\section*{Monotone learning of a pulsed power trajectory}

\subsection*{Premises and conventions}

I treat each radio-frequency pulse into a chlorine plasma as one trial. Within a pulse, $u(k)$ is the commanded power at sample $k=0,\dots,N-1$, and $y(k)$ is the delivered power. My plant model is
\begin{equation}
y(k+1)=a\,y(k)+b\,u(k),\qquad 0<a<1,\quad b\neq 0 .
\end{equation}
The numbers $a$, $b$, the starting value $y(0)$ and the reference $r(k)$ are the same in every pulse. There is no noise and no saturation. The trial index is $n$, and the error is $e_n(k)=r(k)-y_n(k)$ for $k=1,\dots,N$.

The learning law pairs each command with the error one sample later, which is the first error that the command can influence:
\begin{equation}
u_{n+1}(k-1)=u_n(k-1)+\gamma\,e_n(k),\qquad k=1,\dots,N .
\end{equation}

I ask for two different properties.
\begin{itemize}
\item \emph{Finite-trial convergence}: for a fixed finite $N$, $e_n\to0$ as $n\to\infty$ from every initial error.
\item \emph{Uniform contraction}: there is one number $\rho<1$, independent of $N$, with $\|e_{n+1}\|_2\le\rho\,\|e_n\|_2$ for every $N$ and every $e_n$.
\end{itemize}

\subsection*{The error recursion}

Iterating the plant equation gives
\begin{equation}
y(k)=a^k y(0)+\sum_{j=1}^{k} b\,a^{j-1}u(k-j),
\end{equation}
so the pulse response is $b\,a^{j-1}$. I stack $u(0),\dots,u(N-1)$ and $y(1),\dots,y(N)$ into vectors. Then $y_n=Pu_n+d$, where $d$ is the same in every trial and
\begin{equation}
P_{ij}=\begin{cases} b\,a^{i-j}, & i\ge j,\\ 0, & i<j.\end{cases}
\end{equation}
Because $r$ and $d$ repeat, subtracting successive trials gives $e_{n+1}=e_n-P(u_{n+1}-u_n)$. With $u_{n+1}-u_n=\gamma e_n$ and $g=\gamma b$,
\begin{equation}
e_{n+1}=M_N e_n,\qquad M_N=I-\gamma P .
\end{equation}

\subsection*{Finite-trial convergence}

$M_N$ is lower triangular with $1-g$ on the whole diagonal. I split it as $M_N=(1-g)I-gL$, where $L$ is strictly lower triangular, so $L^N=0$. Since $I$ and $L$ commute, for $n\ge N$
\begin{equation}
M_N^n=\sum_{m=0}^{N-1}\binom{n}{m}(1-g)^{n-m}(-g)^mL^m .
\end{equation}
If $|1-g|<1$, every term is a polynomial in $n$ times a decaying geometric factor (or zero when $g=1$), so $M_N^n\to0$. Conversely, the last unit vector is an eigenvector of $M_N$ with eigenvalue $1-g$, so an error along it does not vanish if $|1-g|\ge1$. Hence
\begin{equation}
\text{finite-trial convergence}\iff 0<\gamma b<2 .
\end{equation}
The pole $a$ has dropped out. This condition controls the limit $n\to\infty$ and leaves open what the norm does on the way.

\subsection*{Upper bound on the one-trial gain}

I extend a vector $e$ by zeros outside $1,\dots,N$. Then $M_Ne$ is the first $N$ samples of the convolution of $e$ with the sequence $f_0=1-g$, $f_m=-g\,a^m$ for $m\ge1$. This sequence is absolutely summable, and its transform is
\begin{equation}
F(\theta)=\sum_{m=0}^{\infty}f_m e^{-\mathrm{i}m\theta}
=1-\frac{g}{1-a e^{-\mathrm{i}\theta}} .
\end{equation}
Truncation cannot increase the norm. With $E(\theta)=\sum_k e(k)e^{-\mathrm{i}k\theta}$, Parseval's theorem therefore gives
\begin{equation}
\|M_Ne\|_2^2\le\frac1{2\pi}\int_{-\pi}^{\pi}|F|^2|E|^2\,d\theta
\le \max_\theta|F(\theta)|^2\,\|e\|_2^2 .
\end{equation}

To find the maximum I put $c=\cos\theta$. Writing $F$ over a common denominator,
\begin{align}
|F|^2&=\frac{(1-g)^2+a^2-2a(1-g)c}{1+a^2-2ac}\\
&=1+\frac{g\,(g-2+2ac)}{1+a^2-2ac}.
\end{align}
The denominator is at least $(1-a)^2>0$. A ratio of two linear functions of $c$ with a nonvanishing denominator is monotone or constant, so the maximum lies at $c=1$ or $c=-1$. There $F$ takes the values
\begin{equation}
q_+=1-\frac{g}{1-a},\qquad q_-=1-\frac{g}{1+a},
\end{equation}
and so $\|M_N\|_2\le\rho(g)$ for every $N$, with $\rho(g)=\max(|q_+|,|q_-|)$.

\subsection*{The bound is attained in the limit of long trials}

I need test errors that approach the bound. For the constant error $e(k)=1$, the geometric sum gives
\begin{equation}
(M_Ne)(k)=1-g\sum_{m=0}^{k-1}a^m=q_++(1-q_+)a^k .
\end{equation}
The second term decays with $k$, so the mean square over $k=1,\dots,N$ tends to $q_+^2$ as $N\to\infty$. The input has mean square 1. For the alternating error $e(k)=(-1)^k$,
\begin{equation}
(M_Ne)(k)=(-1)^k\left[q_-+(1-q_-)(-a)^k\right],
\end{equation}
and the mean square tends to $q_-^2$. Together with the upper bound,
\begin{equation}
\sup_N\|M_N\|_2=\lim_{N\to\infty}\|M_N\|_2=\max\left(\left|1-\frac{g}{1-a}\right|,\left|1-\frac{g}{1+a}\right|\right).
\end{equation}

Uniform contraction therefore requires both moduli to be below 1. The first demands $0<g<2(1-a)$, and the second demands $0<g<2(1+a)$, which the first implies. Hence
\begin{equation}
\boxed{\ \text{uniform contraction}\iff 0<\gamma b<2(1-a)\ }
\end{equation}

The endpoint $g=2(1-a)$ shows why the word uniform matters. There $|F|^2-1=-2ag(1-c)/(1+a^2-2ac)$, which is negative except at $\theta=0$. A nonzero $E$ of finite length has finitely many zeros per period, so the Parseval integral is strictly below $\|e\|_2^2$. Each finite $M_N$ then contracts, since the unit sphere is compact, but $\|M_N\|_2\to1$ and no common $\rho<1$ exists. For $2(1-a)<g<2$ I have $|q_+|>1$: every finite trial length converges eventually, yet for all sufficiently large $N$ some error grows in one trial.

\subsection*{The smallest uniform factor}

If $g\ge1-a^2$, then $-q_+=g/(1-a)-1\ge a$. If $g\le1-a^2$, then $q_-=1-g/(1+a)\ge a$. So $\rho(g)\ge a$ for every $g$. At $g=1-a^2$ I get $q_+=-a$ and $q_-=a$, so
\begin{equation}
\min_g\rho(g)=a\quad\text{at}\quad \gamma b=1-a^2 .
\end{equation}

The uniform factor $\rho(g)$ falls to its minimum at $g=1-a^2$ and climbs back through 1 at $g=2(1-a)$, while the eigenvalue modulus $|1-g|$ does not return to 1 until $g=2$. Between these two crossings every finite trial length converges eventually, but sufficiently long trials allow an error to grow first. Both factors are plotted against $g=\gamma b$ with the pole held at $a=3/5$.

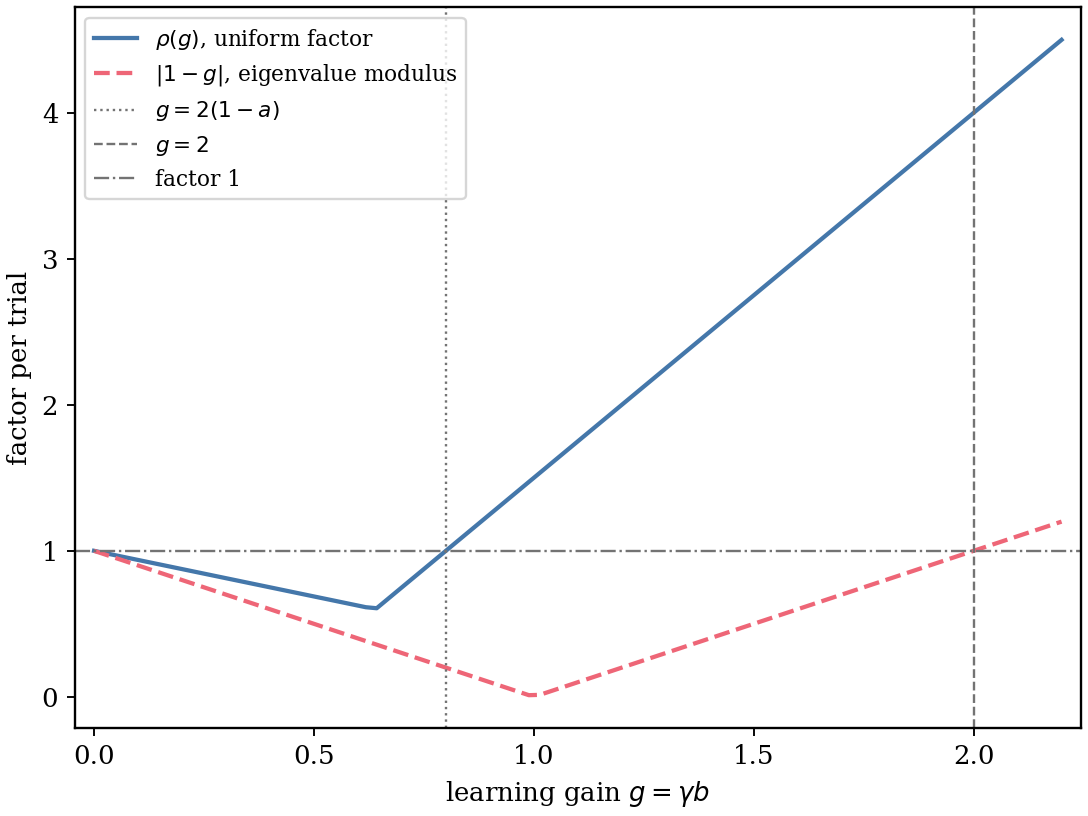

\subsection*{The bound in terms of static gain}

Let the delivered power obey $\tau\dot y=-y+Ku$ with $K>0$ and $u$ held constant over each sampling interval $T_s$. Integrating over one interval,
\begin{equation}
a=e^{-T_s/\tau},\qquad
b=\frac{K}{\tau}\int_0^{T_s}e^{-(T_s-s)/\tau}\,ds=K(1-a).
\end{equation}
The two conditions become
\begin{equation}
0<\gamma K<\frac{2}{1-a}\ \text{(finite trial)},\qquad
0<\gamma K<2\ \text{(uniform contraction)}.
\end{equation}
Faster sampling at fixed $\tau$ raises $a$ and widens the first range, while the second stays put.

\subsection*{Numerical illustration: a chlorine plasma pulse}

I take a model pulse with $N=40$ samples spaced by 5 microseconds, hence a pulse of 200 microseconds. The time constant $\tau$ of 20 microseconds and the static gain $K=0.8$ (delivered watts per commanded watt) are assumed, so the results belong to this model. They give $a=0.779$ and $b=0.177$. The finite-trial limit is $\gamma<11.3$, and the uniform limit is $\gamma<2.50$.

The first pulse delivers 2 W too little at every sample, so the initial root-mean-square (rms) error is 2 W. I compare two learning gains.

\begin{itemize}
\item \emph{Optimal uniform gain}, $\gamma=(1-a^2)/b=2.22$. The guaranteed factor per pulse is $a=0.779$. The rms error is 1.39 W after one update and 0.346 W after four.
\item \emph{Gain between the two limits}, $\gamma=3/K=3.75$. The norm of $M_N$ is 1.93. The rms error is 3.63 W after one update and 19.6 W after four. After 64 updates it is below one hundredth of its initial value.
\end{itemize}

Both gains satisfy $0<\gamma b<2$, and both errors converge to zero. The second gain first amplifies the power error, which $0<\gamma b<2(1-a)$ would have ruled out.